# Build-up of a steady hydrogen leak in a well-mixed gas box

## 1. Premises and conventions

The system is the gas inside the gas box of an epitaxy tool. Hydrogen leaks from a line into the box, make-up air enters, and an exhaust duct carries the mixture away.

**Premises**

1. The free gas volume $V$ is constant.
2. The gas is an ideal mixture. Its temperature $T$ and pressure $p$ are uniform and constant in time.
3. The box is well mixed: at each instant the composition is the same everywhere inside, and the outflow has this composition.
4. From $t=0$ on, pure hydrogen enters at the constant molar rate $\dot n_L>0$.
5. Hydrogen-free make-up air enters at the constant molar rate $\dot n_A\ge 0$, which the leak does not change.
6. Gas leaves through the exhaust alone. There is no reaction, no adsorption and no diffusion back through the inlet.
7. At $t=0$ the box holds no hydrogen.

**Conventions**

Air counts as one component, whose amount is the total number of moles of its molecules. All volume flows are stated at the $T$ and $p$ of the box. The ideal gas law then gives

$$G=\frac{RT}{p}\,\dot n_L,\qquad Q=\frac{RT}{p}\,\dot n_A .$$

A flow stated at other reference conditions $T_s,p_s$ is first converted. At equal molar rate the ideal gas law gives

$$G=G_s\,\frac{T}{T_s}\,\frac{p_s}{p}.$$

Let $n_H$ be the amount of hydrogen in the box and $n$ the total amount of gas. The volume fraction $x$ is the volume that the hydrogen would fill alone at $T$ and $p$, divided by $V$:

$$x=\frac{n_HRT/p}{V}=\frac{n_HRT/p}{nRT/p}=\frac{n_H}{n}.$$

Under these premises volume fraction and mole fraction are therefore equal.

**Claim**

$$\boxed{\,x(t)=\frac{G}{Q+G}\left[1-\exp\!\left(-\frac{(Q+G)\,t}{V}\right)\right],\qquad t\ge 0\,}$$

## 2. Total balance: the outflow

The ideal gas law fixes the total amount in the box:

$$n=\frac{pV}{RT}.$$

By premises 1 and 2 every factor on the right is constant, so $dn/dt=0$. With $\dot n_E$ for the molar outflow, the total balance reads

$$0=\frac{dn}{dt}=\dot n_L+\dot n_A-\dot n_E
\quad\Longrightarrow\quad \dot n_E=\dot n_L+\dot n_A .$$

Multiplication by $RT/p$ turns this into volume flows:

$$\text{outflow}=Q+G .$$

The leak thus adds its own volume flow to the exhaust. No molar mass enters, because the balance counts moles.

## 3. Hydrogen balance

Take a short interval from $t$ to $t+\delta$. The leak brings in $\dot n_L\delta$. The outflow removes hydrogen at the rate $x\,\dot n_E$, because it has the composition of the box. Hence

$$n_H(t+\delta)-n_H(t)=\dot n_L\,\delta-\dot n_E\int_t^{t+\delta}x(s)\,ds .$$

The flows are finite, so $n_H$ and $x=n_H/n$ are continuous in time. Division by $\delta$ and the limit $\delta\to0$ give

$$\frac{dn_H}{dt}=\dot n_L-\dot n_E\,x .$$

Insert $n_H=nx$ with constant $n$:

$$n\,\frac{dx}{dt}=\dot n_L-(\dot n_L+\dot n_A)\,x .$$

Multiply by $RT/p$ and use $nRT/p=V$:

$$V\,\frac{dx}{dt}=G-(Q+G)\,x. \tag{1}$$

**Consistency with the air balance.** Let $y$ be the volume fraction of air. The same argument gives

$$V\,\frac{dy}{dt}=Q-(Q+G)\,y .$$

The sum of the two balances is

$$V\,\frac{d(x+y)}{dt}=(Q+G)\,\bigl[1-(x+y)\bigr].$$

At $t=0$ we have $x+y=1$, and the constant $x+y=1$ solves this equation. The fractions therefore add up to one at all later times. With an outflow $Q$ in place of $Q+G$, the right side at $x+y=1$ would be $G\neq0$, and the fractions would not keep the sum one.

## 4. Solution of the balance

Define the rate constant and the time constant

$$k=\frac{Q+G}{V},\qquad \tau=\frac1k=\frac{V}{Q+G}.$$

Since $G>0$, $k$ is positive. Division of (1) by $V$ gives

$$\frac{dx}{dt}+kx=\frac GV .$$

**Step 1: integrating factor.** Multiply by $e^{kt}$, which is nowhere zero. By the product rule the left side is a total derivative:

$$\frac{d}{dt}\left(x\,e^{kt}\right)=\frac GV\,e^{kt}.$$

**Step 2: integration.** Integrate from $0$ to $t$:

$$x(t)\,e^{kt}-x(0)=\frac GV\int_0^t e^{ks}\,ds=\frac{G}{kV}\left(e^{kt}-1\right).$$

**Step 3: initial value.** Set $x(0)=0$ and multiply by $e^{-kt}$:

$$x(t)=\frac{G}{kV}\left(1-e^{-kt}\right).$$

**Step 4: return to the flows.** With $kV=Q+G$ the claim follows:

$$x(t)=\frac{G}{Q+G}\left[1-e^{-(Q+G)t/V}\right]. \tag{2}$$

Each step can be reversed, so (2) is the one solution of (1) with $x(0)=0$.

**Another initial value.** If the box already holds the fraction $x_0$ at the start, keep $x(0)=x_0$ in step 2. With $x_\infty=G/(Q+G)$,

$$x(t)=x_\infty+(x_0-x_\infty)\,e^{-kt}. \tag{3}$$

The deviation from the steady level decays with the time constant $\tau$, from above or from below.

## 5. Checks

**Start.** Equation (1) at $x=0$ gives

$$\left.\frac{dx}{dt}\right|_{t=0}=\frac GV .$$

The initial slope does not depend on $Q$, because the first outflow contains no hydrogen. For $u\ge0$ the inequality $1-e^{-u}\le u$ holds. With $u=kt$ it gives the bound

$$x(t)\le\frac{Gt}{V}.$$

**Late times.** As $t\to\infty$ the exponential vanishes and

$$x_\infty=\frac{G}{Q+G}.$$

This is the fraction of hydrogen in the combined inflow. It does not contain $V$; the volume sets the time scale alone.

**No make-up air.** For $Q=0$,

$$x(t)=1-e^{-Gt/V}.$$

The leak displaces the mixture through the exhaust, and the fraction tends to one.

**Inventory.** The hydrogen volume that has left by time $t$ is

$$\int_0^t(Q+G)\,x(s)\,ds=G\left[t-\frac{1-e^{-kt}}{k}\right].$$

The hydrogen volume still in the box is

$$V\,x(t)=\frac{G}{k}\left(1-e^{-kt}\right).$$

The sum is $Gt$, the volume that has leaked in.

## 6. Consequences

**Effect of the make-up flow.** The substitution $s\to t-s$ in step 2 gives the form

$$x(t)=\frac GV\int_0^t e^{-ks}\,ds. \tag{4}$$

Here $e^{-ks}$ is the share of the hydrogen of age $s$ that is still in the box. A larger $Q$ raises $k$ and lowers the integrand at every $s>0$. At any fixed $t>0$, more make-up air therefore means a smaller $x(t)$.

**Effect of the leak rate.** For $Q>0$ write

$$\frac{G}{Q+G}=1-\frac{Q}{Q+G}.$$

This factor grows with $G$, and so does the bracket in (2) at fixed $t>0$. Both are positive, so a larger leak gives a larger fraction at every $t>0$.

**The ratio $G/Q$.** For $Q>0$,

$$\frac{G/Q}{x_\infty}=\frac{Q+G}{Q}=1+\frac GQ .$$

The ratio $G/Q$ therefore overstates the steady fraction by the relative amount $G/Q$.

**Fixed exhaust flow.** Suppose that the total exhaust flow $E$ is held constant in place of $Q$. The total balance then sets $Q=E-G$, which requires $G\le E$. Substitution in (2) gives

$$x(t)=\frac GE\left(1-e^{-Et/V}\right).$$

A stated ventilation flow must therefore be identified as inflow or outflow before it is inserted.

**Time to an alarm level.** Let $0<x_a<x_\infty$. Set $x(t_a)=x_a$ in (2) and isolate the exponential:

$$e^{-t_a/\tau}=1-\frac{x_a}{x_\infty}.$$

The right side lies between zero and one, so the logarithm exists and $t_a$ is positive:

$$t_a=-\frac{V}{Q+G}\,\ln\!\left[1-\frac{x_a(Q+G)}{G}\right]. \tag{5}$$

If $x_a\ge x_\infty$, the level is not reached at any finite time, because $x(t)<x_\infty$.

**Make-up flow for a given ceiling.** The condition $x_\infty\le x_a$ reads $G\le x_a(Q+G)$. Solved for $Q$ it becomes

$$Q\ge G\,\frac{1-x_a}{x_a}. \tag{6}$$

With the equality sign, $x(t)$ approaches $x_a$ from below.

**After the leak is closed.** Let the leak stop at $t_c$ while $Q>0$ stays unchanged. The total balance now gives the outflow $Q$, and the hydrogen balance becomes

$$V\,\frac{dx}{dt}=-Q\,x .$$

Separation of variables and integration from $t_c$ give

$$x(t)=x(t_c)\,e^{-Q(t-t_c)/V}. \tag{7}$$

The time constant is now $V/Q$. It is longer than $V/(Q+G)$, because the leak no longer contributes to the outflow. The fraction rises before $t_c$ and falls after it, so its maximum is $x(t_c)$.

## 7. Numerical illustration: hydrogen leak in a gas box

**Given for a model gas box**

| Quantity | Value |
|---|---|
| Free gas volume $V$ | 0.4 m³ |
| Make-up air flow $Q$ | 0.03 m³/s |
| Hydrogen leak $\dot n_L$ | 0.02 mol/s |
| Temperature $T$ | 295 K |
| Pressure $p$ | 10⁵ Pa |
| Alarm level $x_a$ | 0.4 % by volume |
| Delay from alarm to valve closure $t_d$ | 5 s |

The detector is taken to read the mixed fraction without lag. The leak stays constant until the valve closes and is then zero.

**Leak as a volume flow.** From $G=\dot n_LRT/p$,

$G=$ 491 cm³/s.

**Time constant and steady level.** From $\tau=V/(Q+G)$ and $x_\infty=G/(Q+G)$,

$\tau=$ 13.1 s and $x_\infty=$ 1.61 %.

**Build-up if the valve stayed open.** Equation (2) gives:

| $t/\tau$ | $t$ in s | $x$ in % |
|---|---|---|
| 1 | 13.1 | 1.02 |
| 2 | 26.2 | 1.39 |
| 3 | 39.4 | 1.53 |
| 5 | 65.6 | 1.60 |

**Alarm.** The alarm level lies below $x_\infty$, so (5) applies and gives

$t_a=$ 3.75 s.

**Maximum fraction.** During the delay the leak continues. Equation (3) with $x_0=x_a$ gives the fraction at closure:

$$x_{\max}=x_\infty-(x_\infty-x_a)\,e^{-t_d/\tau}.$$

The value is 0.783 %, reached at $t_c=t_a+t_d=$ 8.75 s.

**Inventory at closure.** The leak has released $\dot n_Lt_c=$ 0.175 mol of hydrogen. The box holds $x_{\max}\,pV/(RT)=$ 0.128 mol. The difference, 0.0473 mol, has left through the exhaust.

**Return to the alarm level.** Equation (7) with $x(t)=x_a$ gives the time after closure:

$$t_r=\frac VQ\,\ln\frac{x_{\max}}{x_a}.$$

The value is 8.96 s.

**Make-up flow that keeps this leak below the alarm level.** Equation (6) requires at least

$Q=$ 0.122 m³/s,

which is 4.07 times the given make-up flow.

The effect of the make-up flow on the build-up (2) is plotted for $Q=$ 0.03, 0.06 and 0.15 m³/s, with the valve open, $V=$ 0.4 m³ and $G=$ 491 cm³/s. The curves leave the origin with the same slope $G/V$, but a larger $Q$ makes them level off sooner and lower. Only the curve for the largest flow stays below the alarm level.

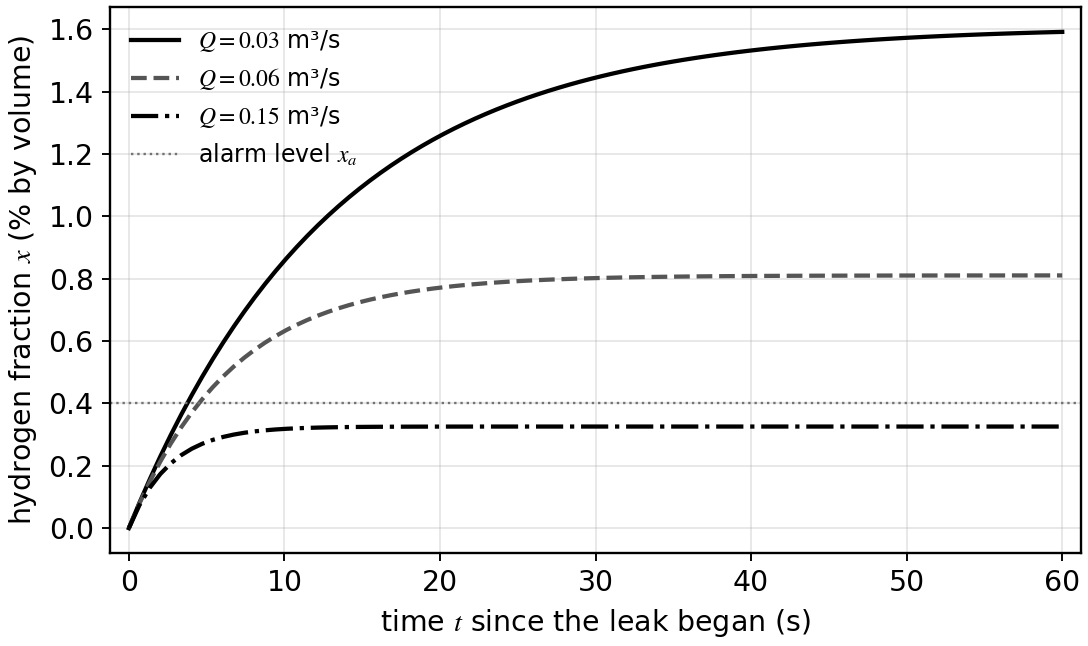

